# Permutation cycles in a trap: the assumption of dense levels

**Setup.** $N$ ideal bosons in one internal state, isotropic harmonic trap, canonical ensemble. Energies are counted from the ground level, and $x=\hbar\omega/k_BT$. Then
$$Z_1(j\beta)=(1-e^{-jx})^{-3}.$$
A given particle lies in a $j$-cycle in $(N-1)!/(N-j)!$ ways. The cycle contributes $Z_1(j\beta)$, the other particles $(N-j)!\,Z_{N-j}$. Dividing by $N!\,Z_N$:
$$p_j=\frac{Z_1(j\beta)\,Z_{N-j}}{N Z_N}.$$

**Split.** Removing $j$ atoms from the ground level costs no energy, so $Z_{N-j}/Z_N=\Pr(N_0\ge j)$. Write $Z_1(j\beta)=1+w_j$.

- The 1 gives a plateau $1/N$ wherever $\Pr(N_0\ge j)\to1$. Its total is $\sum_j\Pr(N_0\ge j)/N=\langle N_0\rangle/N$.
- The excess $w_j$ gives the remaining $1-\langle N_0\rangle/N$.

## Where the assumption enters

Dense levels, $jx\ll1$, turn the excess into $w_j\to(jx)^{-3}$: finite cycles weighted as $j^{-3}$. With $\Pr(N_0\ge j)\to1$ their total is $\zeta(3)/x^3$. Define $T_0$ by $k_BT_0=\hbar\omega\,(N/\zeta(3))^{1/3}$ and $t=T/T_0<1$. Then
$$\langle N_0\rangle/N=1-t^3 .$$

## Dropping it

For small $y=jx$,
$$(1-e^{-y})^{-3}=\frac1{y^3}+\frac3{2y^2}+\frac1y+\dots$$
Subtract the first two terms from $w_j$. The rest is $O(1/y)$ for $y\le1$ and $O(1/y^2)$ for $y>1$, so its sum over $j$ is $O(x^{-1}\ln(1/x))$. Hence, as $x\to0$,
$$S\equiv\sum_{j\ge1}w_j=\frac{\zeta(3)}{x^3}+\frac{3\zeta(2)}{2x^2}+O\!\left(\frac{\ln(1/x)}{x}\right).$$

**Canonical factor.** Let $M$ be the excited population at fugacity 1, with mean $S$ and variance $V=\sum_j j\,w_j=O(x^{-3})$. Then
$$\Pr(N_0\ge j)=\frac{\Pr(M\le N-j)}{\Pr(M\le N)}\ge\Pr(M\le N-j).$$
Take $J=\epsilon N$ with $0<\epsilon<1-t^3$. By Chebyshev's inequality, replacing the factor by 1 for $j\le J$ changes the sum by at most $SV/(N-J-S)^2=O(1)$. Terms with $j>J$ are exponentially small in $Jx$. The correction of order $x^{-2}$ therefore stands:
$$\boxed{\frac{\langle N_0\rangle}{N}\simeq1-t^3-\frac{3\zeta(2)}{2\,\zeta(3)^{2/3}}\,\frac{t^2}{N^{1/3}}}$$

**Macroscopic cycles.** Count cycles longer than $\ell=x^{-3/2}$. The plateau loses at most $\ell/N=O(x^{3/2})$, and the excess beyond $\ell$ vanishes exponentially. The correction is $O(x)$, so the macroscopic-cycle fraction has the same first correction.

## Size for Na-23

Take $N=$ 10⁴ atoms at $t=$ 0.7, treated as ideal. Mass and trap frequency enter through $x$ alone, here $x=$ 0.0705.

| Quantity | Value |
|---|---|
| $1-t^3$ | 0.6570 |
| first correction | $-$0.0496 |
| corrected $\langle N_0\rangle/N$ | 0.6074 |
| $1-S/N$, full sum | 0.6039 |

The correction moves 496 atoms from the plateau to the excess part, which is 7.56 % of the uncorrected condensate. With $\epsilon=1/10$, the canonical factor shifts the full-sum result by at most 0.97 atoms. The cut at $\ell$ removes at most 0.0053 from the fraction.

Finite level spacing thus raises the excess weight of cycles with small $jx$, where $w_j>(jx)^{-3}$, and lowers the condensate fraction by a term of order $N^{-1/3}$.

The plot below shows the excess weight $w_j$ divided by its dense-level form $(jx)^{-3}$, as a function of $jx$ alone. At small $jx$ the full ratio follows the first two terms, $1+3jx/2$, whose slope gives the correction to the condensate fraction. It then passes through a maximum and drops below the dense-level value at $jx\approx$ 6.9, where the exponential decay takes over.

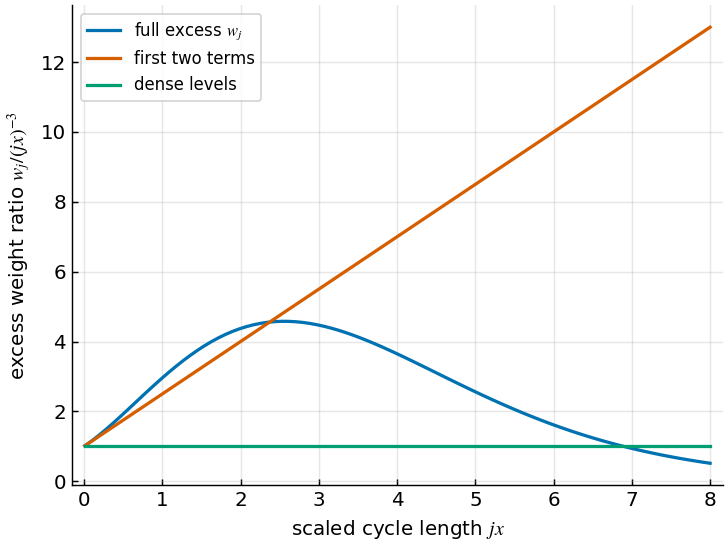

